Integrability of a fitted base charge: a three-node model

General statement
- Convention: Cᵢⱼ = +∂Qᵢ/∂Vⱼ, with the biases Vⱼ independent.
- Premises: the fitted Cᵢⱼ are continuously differentiable on an open, simply connected bias domain.
- Claim: a charge Qᵢ(V) with these derivatives exists if and only if ∂Cᵢⱼ/∂Vₖ = ∂Cᵢₖ/∂Vⱼ for all j, k. If the condition fails, some closed bias cycle carries nonzero net charge.

Smallest table
Take the base charge Q of a model silicon npn transistor. Let u and v be the changes of V_BE and V_BC from node O, and C₁ = ∂Q/∂u, C₂ = ∂Q/∂v. The steps a = 20 mV and b = 100 mV and all table entries are assumed.

node (u, v) | C₁ in fF | C₂ in fF
O (0, 0) | 40 | 12
P (a, 0) | 60 | 15
R (0, b) | 44 | 13

Three nodes fix one affine function per capacitance:
C₁ = C₁(O) + αu + βv
C₂ = C₂(O) + γu + δv
α = [C₁(P) − C₁(O)]/a, β = [C₁(R) − C₁(O)]/b
γ = [C₂(P) − C₂(O)]/a, δ = [C₂(R) − C₂(O)]/b

Condition
∂C₁/∂v = β and ∂C₂/∂u = γ, so integrability is the single equation β = γ. If it holds, integration gives
Q = Q(O) + C₁(O)u + C₂(O)v + αu²/2 + βuv + δv²/2.

Cycle O → P → R → O
Along each straight edge the capacitances are linear, so their edge averages are the means of the end values:
O → P: a[C₁(O) + C₁(P)]/2
P → R: −a[C₁(P) + C₁(R)]/2 + b[C₂(P) + C₂(R)]/2
R → O: −b[C₂(R) + C₂(O)]/2
Sum: ΔQ = a[C₁(O) − C₁(R)]/2 + b[C₂(P) − C₂(O)]/2 = (γ − β)ab/2.

Numbers
- β = 40 fF/V, γ = 150 fF/V: no charge function exists.
- ΔQ = 0.110 fC per cycle.
- With the charging current into the base i = C₁ du/dt + C₂ dv/dt, repeating the cycle at 1 GHz gives a mean current fΔQ = 110 nA. A single-valued Q would give zero.
- Changing C₂(P) to 12.8 fF restores β = γ. So does changing C₁(R) to 55 fF instead. The condition therefore detects the inconsistency but does not identify the faulty entry.

Position s along the cycle O → P → R → O, counted as one unit per edge, is the horizontal axis; the curves give the charge accumulated since O at a = 20 mV and b = 100 mV, once with the table entries and once with only C₂(P) changed to 12.8 fF. They coincide up to P and separate on the edge P → R. Back at O, the table entries leave 0.110 fC, while the changed table returns to zero.

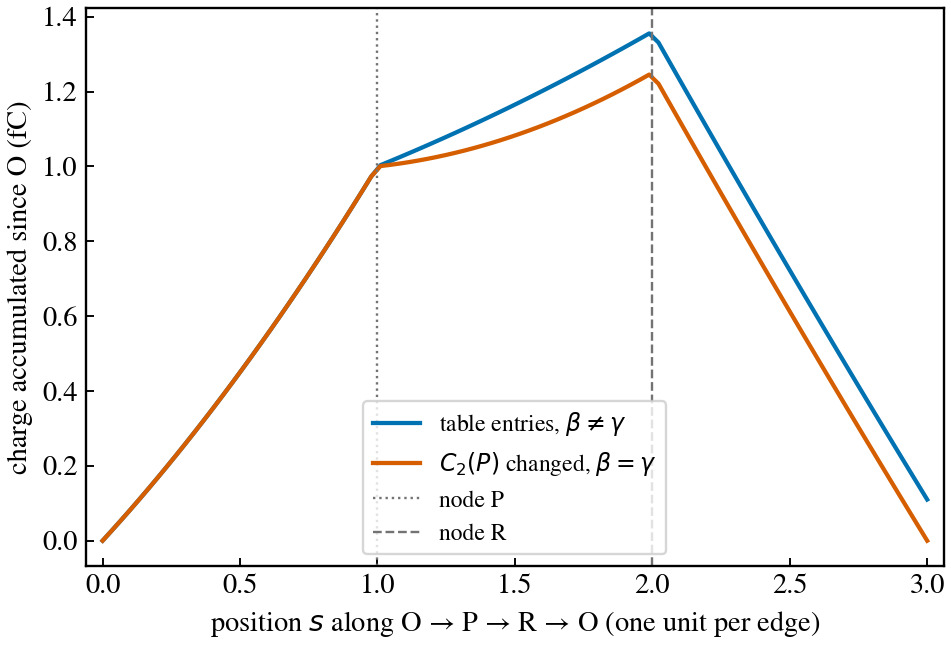

Comparison with the general statement
- Necessity: the Cᵢⱼ are continuously differentiable, so Qᵢ has continuous second derivatives and its mixed derivatives agree. In the model this reads β = γ.
- Sufficiency: on a simply connected domain, Stokes' theorem makes the integral of Σⱼ Cᵢⱼ dVⱼ path-independent. It defines Qᵢ up to a constant. In the model this is the quadratic Q above.
- Violation: if r = ∂Cᵢₖ/∂Vⱼ − ∂Cᵢⱼ/∂Vₖ is nonzero at a point, continuity keeps its sign on a small triangle in the (Vⱼ, Vₖ) plane. Green's theorem then gives ΔQᵢ = ∬ r dVⱼ dVₖ ≠ 0 around that triangle, taken counterclockwise. In the model r = γ − β is constant and the triangle area is ab/2, which reproduces ΔQ.
- Neural network: one that outputs a twice continuously differentiable Qᵢ and obtains Cᵢⱼ by differentiation satisfies the condition identically. Separately fitted outputs Cᵢⱼ need it as a constraint.